\section*{Response of the charge fluctuation on a plasma particle}

A polymer sphere of diameter 1000 nm floats in an argon test reactor. Its charge changes by one elementary charge whenever it collects an electron or a singly charged ion. How does the rms fluctuation $\sigma$ of its charge number respond when the radius, the electron density, the electron temperature, the ion temperature or the plasma density is changed, one at a time?

\subsection*{Model and variance}

The particle charge is $-Ze$ with $Z>0$, and $T_e$ and $T_i$ are temperatures in energy units. The charge is spread uniformly over a sphere of radius $a$ with capacitance $4\pi\varepsilon_0a$. Electrons and ions are non-drifting Maxwellians, their collection is orbital-motion-limited and collisionless, every collected charge sticks, and there is no electron emission. With the charge scales
\begin{equation}
Z_e=\frac{4\pi\varepsilon_0aT_e}{e^2},\qquad
Z_i=\frac{4\pi\varepsilon_0aT_i}{e^2},
\end{equation}
the collection rates are
\begin{equation}
I_e=\pi a^2n_e\sqrt{\frac{8T_e}{\pi m_e}}\;e^{-Z/Z_e},\qquad
I_i=\pi a^2n_i\sqrt{\frac{8T_i}{\pi m_i}}\left(1+\frac{Z}{Z_i}\right).
\end{equation}
Write $\delta=n_e/n_i$, $\tau=T_e/T_i$ and $z=\bar Z/Z_e=e|\phi|/T_e$, where $\phi$ is the surface potential at the mean charge number $\bar Z$. Equal rates at $\bar Z$ require
\begin{equation}
\ln\delta+\frac12\ln\frac{m_iT_e}{m_eT_i}
=\frac{\bar Z}{Z_e}+\ln\left(1+\frac{\bar Z}{Z_i}\right).
\label{eq:balance}
\end{equation}

The captures are independent events at the rates $I_e(Z)$ and $I_i(Z)$. Each changes $Z$ by $+1$ or $-1$, so the variance obeys
\begin{equation}
\frac{d\sigma^2}{dt}=2\langle\delta Z\,(I_e-I_i)\rangle+\langle I_e+I_i\rangle ,
\qquad \delta Z=Z-\langle Z\rangle .
\end{equation}
In the linear-noise limit $I_e-I_i$ is replaced by its tangent $-\gamma\,\delta Z$ at $\bar Z$, and the last term by $2\bar I$, where $\bar I$ is the common rate. The stationary variance is then $\sigma^2=\bar I/\gamma$. Since $\gamma/\bar I$ is the derivative of $\ln I_i-\ln I_e$ with respect to $Z$,
\begin{equation}
\frac1{\sigma^2}=\frac1{Z_e}+\frac1{\bar Z+Z_i},
\qquad\text{or}\qquad
\sigma^2=Z_e\,\frac{1+\tau z}{1+\tau+\tau z}.
\label{eq:var}
\end{equation}
The first form separates two restoring effects: the electron rate falls as $Z$ grows, and the ion rate rises.

\subsection*{Reference state}

The model takes the assumed values $T_e=$ 3 eV, $T_i=$ 0.03 eV and $n_e=n_i=$ 10¹⁵ m$^{-3}$, with an ion mass of 39.95 amu. Equation~(\ref{eq:balance}) gives $z=$ 2.41, hence $\bar Z=$ 2510, and equation~(\ref{eq:var}) gives $\sigma=$ 27.2. The electron share of the restoring effect is $p=\sigma^2/Z_e=$ 0.708, and the ion share is $1-p$.

The linearisation can be tested on the full one-step process. Without net probability flux, its stationary probabilities satisfy $P(Z)\,I_i(Z)=P(Z-1)\,I_e(Z-1)$. Summed over more than seven standard deviations on both sides of $\bar Z$, they give a variance of 737.2, against 737.2 from equation~(\ref{eq:var}).

\subsection*{Prediction by reasoning}

\textbf{Larger radius.} The collecting area cancels from the balance, so $\bar Z/Z_e$ and $\bar Z/Z_i$ stay fixed. All charge scales grow in proportion to $a$. Hence $\sigma^2\propto a\propto\bar Z$: doubling the radius raises $\sigma$ by the factor $\sqrt2$.

\textbf{Fewer electrons at fixed ion density.} The electron rate drops, so $\bar Z$ falls. In equation~(\ref{eq:var}) the electron term is unchanged and the ion term grows. Thus $\sigma$ falls, and $\sigma^2$ falls by a smaller fraction than $\bar Z$.

\textbf{Hotter electrons.} At unchanged charge the electron rate rises and the ion rate does not, so $\bar Z$ rises. Suppose it rose in proportion to $T_e$, by a factor $f>1$. The electron rate would then grow by $\sqrt f$, and the ion rate by $(1+f\tau z)/(1+\tau z)$, with $\tau z$ taken in the reference state. The latter factor is larger because
\begin{equation}
1+f\tau z-\sqrt f\,(1+\tau z)=(\sqrt f-1)(\sqrt f\,\tau z-1)>0
\end{equation}
for $\tau z>1$; here $\tau z=$ 241. The rise of $\bar Z$ is therefore less than proportional. Consequently $\sigma$ rises, but by less than $\sqrt f$.

\textbf{Hotter ions.} Let $T_i$ grow by a factor $f>1$. At unchanged charge the ion rate is proportional to $\sqrt{T_i}+(e^2\bar Z/4\pi\varepsilon_0a)/\sqrt{T_i}$, which falls when $\tau z>\sqrt f$. The decrease of the focusing factor $1+\bar Z/Z_i$ for the faster ions then outweighs their higher thermal speed, so $\bar Z$ rises. Since $Z_i$ rises too, the ion term in equation~(\ref{eq:var}) shrinks and $\sigma$ rises. The fixed electron term makes the fractional rise of $\sigma^2$ smaller than that of $\bar Z+Z_i$.

\textbf{Denser plasma at fixed $\delta$.} Both rates grow by the same factor. Neither $\bar Z$ nor $\sigma$ changes, but $\gamma=\bar I/\sigma^2$ grows in proportion to the density. Doubling the density shortens the relaxation time $1/\gamma$ from 9.03 × 10⁻⁶ s to 4.51 × 10⁻⁶ s.

\subsection*{Prediction by calculation}

Differentiating equation~(\ref{eq:balance}), with the other parameters held fixed, gives
\begin{equation}
\frac{\partial\bar Z}{\partial\ln\delta}=\sigma^2,\qquad
\frac{\partial\bar Z}{\partial\ln T_e}=\sigma^2\left(\frac12+z\right),\qquad
\frac{\partial\bar Z}{\partial\ln T_i}=\sigma^2\left(\frac12-\frac1{1+\tau z}\right).
\end{equation}
From equation~(\ref{eq:var}),
\begin{equation}
d\ln\sigma^2=p\,d\ln Z_e+(1-p)\,d\ln(\bar Z+Z_i).
\end{equation}
Because $\sigma^2/(\bar Z+Z_i)=1-p$, the sensitivities $S_x=\partial\ln\sigma/\partial\ln x$ are
\begin{align}
S_\delta&=\frac{(1-p)^2}{2},\\
S_{T_e}&=\frac12\left[p+(1-p)^2\left(\frac12+z\right)\right],\\
S_{T_i}&=\frac{1-p}{2}\left[(1-p)\left(\frac12-\frac1{1+\tau z}\right)+\frac1{1+\tau z}\right].
\end{align}
In the reference state $S_\delta=$ 0.0427, $S_{T_e}=$ 0.478 and $S_{T_i}=$ 0.0218; for the radius $S_a=1/2$.

For a finite change of $x$ by a factor $f$, holding the sensitivity constant gives the estimate $\sigma'/\sigma=f^{S_x}$, where primes mark the changed state. The table compares it with a new solution of equations~(\ref{eq:balance}) and~(\ref{eq:var}).

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $f^{S_x}$ & $\sigma'/\sigma$ & $\bar Z'/\bar Z$\\
\hline
$a$ multiplied by 2 & 1.414 & 1.414 & 2.000\\
$n_e$ multiplied by 0.5 & 0.971 & 0.966 & 0.803\\
$T_e$ from 3 to 4 eV & 1.147 & 1.147 & 1.278\\
$T_i$ from 0.03 to 0.045 eV & 1.009 & 1.009 & 1.059\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning, and the estimates agree with the new solutions to within 1 percent.

The fluctuation rises strongly with the radius and almost as strongly with the electron temperature, whereas hotter ions raise it only slightly and electron depletion lowers it slightly. The curves show $\sigma'/\sigma$ from the new solutions against the factor $f$ by which one parameter is multiplied or, for $n_e$, divided. The other parameters keep their reference values: a diameter of 1000 nm, $T_e=$ 3 eV, $T_i=$ 0.03 eV and $n_e=n_i=$ 10¹⁵ m$^{-3}$.

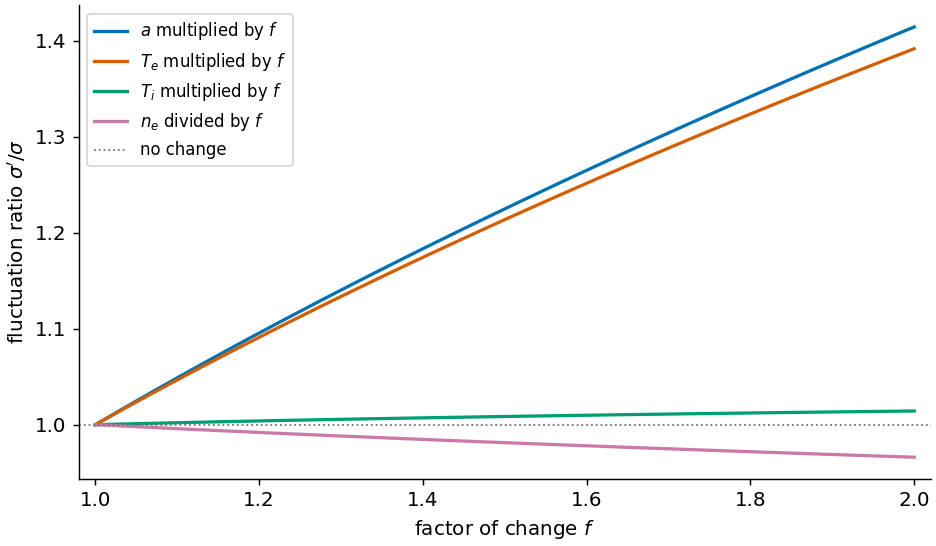

The table also fixes the meaning of square-root scaling. At fixed $z$ and $\tau$, equation~(\ref{eq:var}) makes $\sigma^2/\bar Z$ constant, so $\sigma\propto\sqrt{\bar Z}$ when the radius changes. Electron depletion changes $z$. Applying $\sqrt{\bar Z}$ there would give $\sigma'/\sigma=$ 0.896 instead of 0.966, because the electron term $1/Z_e$ does not follow the mean charge. The relative fluctuation $\sigma/\bar Z$ then rises by a factor of 1.203, although $\sigma$ itself falls.